# Response of Löwdin orbitals in a model of LiH

## Question

Lengths are in Bohr radii. A model of LiH has two real, normalised Slater functions with the same spin projection,

$$\chi_L=\sqrt{\frac{\alpha^5}{3\pi}}\,r_L\,e^{-\alpha r_L},\qquad \chi_H=\sqrt{\frac{\beta^3}{\pi}}\,e^{-\beta r_H}.$$

The nodeless $\chi_L$ represents Li 2s, $\chi_H$ represents H 1s, and $r_L$, $r_H$ are the distances from the nuclei. The assumed parameters are $\alpha$ = 0.65, $\beta$ = 1.0 and a nuclear separation $R$ = 3.0. All numbers below belong to this model.

1. For $n$ linearly independent functions $\chi_\mu$, find the orthonormal set $\phi_p$ in their span that minimises $\Delta=\sum_p\|\phi_p-\chi_p\|^2$. Find the minimum $D$, the anticommutators and the behaviour under symmetry operations.
2. Evaluate the result for the model.
3. Predict the sign and size of the change in the minimum, first by reasoning and then by calculation, when each of these changes is made separately:
   - (a) $R$ is increased by 10 %;
   - (b) $\beta$ is decreased by 10 %;
   - (c) the sign of $\chi_H$ is reversed;
   - (d) the constraint $\phi_H=\chi_H$ is imposed;
   - (e) a second H function is placed at distance $R$ on the opposite side of Li.

## Solution

### 1. Symmetric orthogonalisation

The overlap matrix $S_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle$ is Hermitian, and linear independence makes its eigenvalues $\lambda_k$ positive. Square roots of $S$ are taken positive definite. If $a_\mu^\dagger$ creates a fermion in $\chi_\mu$, then $\{a_\mu,a_\nu^\dagger\}=S_{\mu\nu}$ and $\{a_\mu,a_\nu\}=0$.

Put $\phi_p=\sum_\mu\chi_\mu X_{\mu p}$ and $c_p^\dagger=\sum_\mu a_\mu^\dagger X_{\mu p}$. Then

$$\{c_p,c_q^\dagger\}=\langle\phi_p|\phi_q\rangle=(X^\dagger SX)_{pq},\qquad \{c_p,c_q\}=0 .$$

The anticommutators are canonical when $X^\dagger SX=1$, that is, when $X=S^{-1/2}U$ with $U$ unitary. Since $\langle\chi_p|\phi_p\rangle=(SX)_{pp}$,

$$\Delta=n+\operatorname{Tr}S-2\operatorname{Re}\operatorname{Tr}(S^{1/2}U).$$

In the eigenbasis of $S$, the real part of the last trace is $\sum_k\sqrt{\lambda_k}\operatorname{Re}U_{kk}$. Each column of $U$ has unit length, so $\operatorname{Re}U_{kk}\le1$, and equality for all $k$ requires $U=1$. The unique minimiser is therefore Löwdin's set, $X=S^{-1/2}$, with the Carlson–Keller minimum

$$D=n+\operatorname{Tr}S-2\operatorname{Tr}S^{1/2}=\sum_k\left(1-\sqrt{\lambda_k}\right)^2. \tag{1}$$

Using $\delta\operatorname{Tr}S^{1/2}=\tfrac12\operatorname{Tr}(S^{-1/2}\delta S)$, the first-order response at fixed $n$ is

$$\delta D=\operatorname{Tr}\left[(1-S^{-1/2})\,\delta S\right]. \tag{2}$$

Let a unitary symmetry operation $G$ permute the functions, $G\chi_\mu=\sum_\nu\chi_\nu P_{\nu\mu}$. It preserves overlaps, so $P^\dagger SP=S$. The permutation matrix $P$ is unitary and thus commutes with $S$ and with $S^{-1/2}$. Hence $G\phi_p=\sum_q\phi_qP_{qp}$: the $\phi$ are permuted in the same way as the $\chi$.

### 2. The two-function model

With $s=\langle\chi_L|\chi_H\rangle$, the eigenvalues of $S$ are $1\pm s$, and

$$\phi_L=A\chi_L+B\chi_H,\qquad \phi_H=B\chi_L+A\chi_H,$$

$$A,\,B=\frac12\left[\frac1{\sqrt{1+s}}\pm\frac1{\sqrt{1-s}}\right],$$

where the upper sign belongs to $A$. Equation (1) becomes

$$D(s)=4-2\sqrt{1+s}-2\sqrt{1-s}=\frac{s^2}{2}+\frac{5s^4}{32}+\dots \tag{3}$$

For $0<s<1$ we have $A>1$ and $B<0$, and $|B|$ grows with $s$. Equation (2) gives $dD/ds=-2B>0$, so to first order

$$\frac{\delta D}{D}=\kappa\,\frac{\delta s}{s},\qquad \kappa=-\frac{2Bs}{D}. \tag{4}$$

The binomial series (3) contains even powers with positive coefficients, which makes $\kappa>2$.

To find $s$, use $\xi=(r_L+r_H)/R\ge1$ and $\eta=(r_L-r_H)/R\in[-1,1]$. After integration about the axis the volume element is $\pi R\,r_Lr_H\,d\xi\,d\eta$. For $\alpha\ne\beta$,

$$Y=\int\frac{e^{-\alpha r_L-\beta r_H}}{r_Lr_H}\,dV=\frac{4\pi\left(e^{-\beta R}-e^{-\alpha R}\right)}{R(\alpha^2-\beta^2)} .$$

Each derivative with respect to an exponent brings down minus the corresponding distance, so

$$s=-\frac1\pi\sqrt{\frac{\alpha^5\beta^3}{3}}\;\frac{\partial^3Y}{\partial\alpha^2\,\partial\beta}. \tag{5}$$

The reference values are $s$ = 0.477, $A$ = 1.10, $B$ = −0.280, $D$ = 0.123 and $\kappa$ = 2.17.

### 3(a). Longer bond

**Reasoning.** For an estimate, replace $\chi_L$ in the overlap by its value at the H nucleus and integrate $\chi_H$ over space. At fixed $\alpha$ this gives

$$s_{\rm est}\propto R\,e^{-\alpha R}\,\beta^{-3/2}. \tag{6}$$

The H nucleus lies beyond the maximum of $\chi_L$ at $r_L=1/\alpha$, so stretching should reduce $s$, $|B|$ and $D$. The estimated slope is $\partial\ln s/\partial\ln R=1-\alpha R$ = −0.950. By (4), $D$ should fall by roughly 21 %.

**Calculation.** Equation (5) gives the slope −0.647, and with it a first-order fall of 14.1 %. At $R$ = 3.30, equations (5) and (3) give $s$ = 0.446 and $D$ = 0.106, a fall of 13.7 %. The coefficient $B$ becomes −0.256. The estimate has the right sign and overstates the size.

### 3(b). More diffuse hydrogen function

**Reasoning.** By (6), a smaller $\beta$ increases the overlap, with $\partial\ln s/\partial\ln\beta=-3/2$. Thus $|B|$ should grow, and by (4) $D$ should rise by roughly 33 %.

**Calculation.** Differentiating the normalised $\chi_H$ gives

$$\frac{\partial\ln s}{\partial\ln\beta}=\frac32-\beta\,\bar r,\qquad \bar r=\frac1s\int r_H\,\chi_L\chi_H\,dV .$$

A constant $\chi_L$, as used in the estimate, gives $\bar r=3/\beta$. The model has the smaller value $\bar r$ = 2.47, so the slope is −0.966 and the first-order rise is 21.0 %. At $\beta$ = 0.900 we find $s$ = 0.526 and $D$ = 0.152, a rise of 23.9 %. The coefficient $B$ becomes −0.322.

### 3(c). Reversed sign

**Reasoning.** Reversing $\chi_H$ and $\phi_H$ together preserves orthonormality and every distance in $\Delta$. The minimum should not change.

**Calculation.** The overlap becomes $-s$. The functions $A(s)$ and $D(s)$ are even, while $B(s)$ is odd. Therefore $\phi_L$ is unchanged, $\phi_H$ changes sign, and $D$ remains 0.123.

### 3(d). Hydrogen function held fixed

**Reasoning.** The constraint excludes the unique minimiser, so the minimum must rise. Write $s=\sin\theta$, so that the two unit vectors enclose the angle $\pi/2-\theta$. Löwdin's choice turns each outwards by $\theta/2$, whereas the constraint makes one turn by the whole of $\theta$. To lowest order a squared displacement equals the squared angle. Comparing $\theta^2$ with $2(\theta/2)^2$ predicts a doubling.

**Calculation.** The nearer of the two unit vectors orthogonal to $\chi_H$ in the real span is the Gram–Schmidt function

$$\phi_L=\frac{\chi_L-s\chi_H}{\sqrt{1-s^2}} .$$

It gives $D_{\rm GS}=2-2\sqrt{1-s^2}=2(1-\cos\theta)$, while (3) reads $D=4[1-\cos(\theta/2)]$. Hence

$$\frac{D_{\rm GS}}{D}=1+\cos\frac\theta2<2 .$$

With $\theta$ = 28.5°, the constrained minimum is 0.242, larger than $D$ by the factor 1.97.

### 3(e). Second hydrogen function

**Reasoning.** Reflection in the plane through Li perpendicular to the axis exchanges $\chi_{H1}$ and $\chi_{H2}$. By part 1, $\phi_L$ is even under this reflection, and $\phi_{H1}$, $\phi_{H2}$ are mirror images.

First set the H–H overlap $t$ to zero. The odd combination of the H functions then has eigenvalue 1 and contributes nothing to (1). The normalised even combination overlaps $\chi_L$ by $\sqrt2\,s$, which is below 1 here. The minimum is $D(\sqrt2\,s)$ = 0.271, which exceeds $2D(s)$ because the coefficients in (3) are positive.

At $t=0$ the element of $S^{-1/2}$ joining the two H functions is $\tfrac12[A(\sqrt2\,s)-1]>0$. By (2), restoring a positive $t$ lowers the minimum:

$$\delta D=-\left[A(\sqrt2\,s)-1\right]t .$$

**Calculation.** Two 1s functions of equal exponent at distance $2R$ have the overlap $t=e^{-w}(1+w+w^2/3)$ with $w=2\beta R$. Here $t$ = 0.0471, so the first-order prediction is 0.259. In the order L, H1, H2,

$$S=\begin{pmatrix}1&s&s\\ s&1&t\\ s&t&1\end{pmatrix},\qquad \lambda=1-t,\quad 1+\frac t2\pm\sqrt{\frac{t^2}{4}+2s^2}.$$

In ascending order the eigenvalues are 0.349, 0.953 and 1.70. Equation (1) gives $D$ = 0.260, which is 2.12 times the two-function value and lies below the value for $t=0$. Both H functions enter $\phi_L$ with the same coefficient, −0.327, as the reflection requires.

The plot below shows the minimum against $R$ for the two-function model and for changes (b), (d) and (e), with $\alpha$ = 0.65 throughout and $\beta$ = 1.0, except for $\beta$ = 0.900 in (b). Every curve falls as the bond lengthens, and change (a) is the step between the vertical lines at $R$ = 3.0 and 3.30. Over the whole range the more diffuse H function raises the minimum, while holding $\chi_H$ fixed or adding a second H function roughly doubles it.

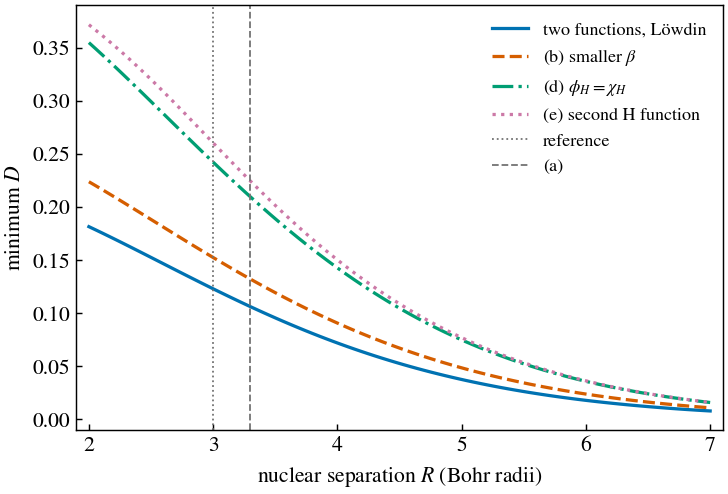

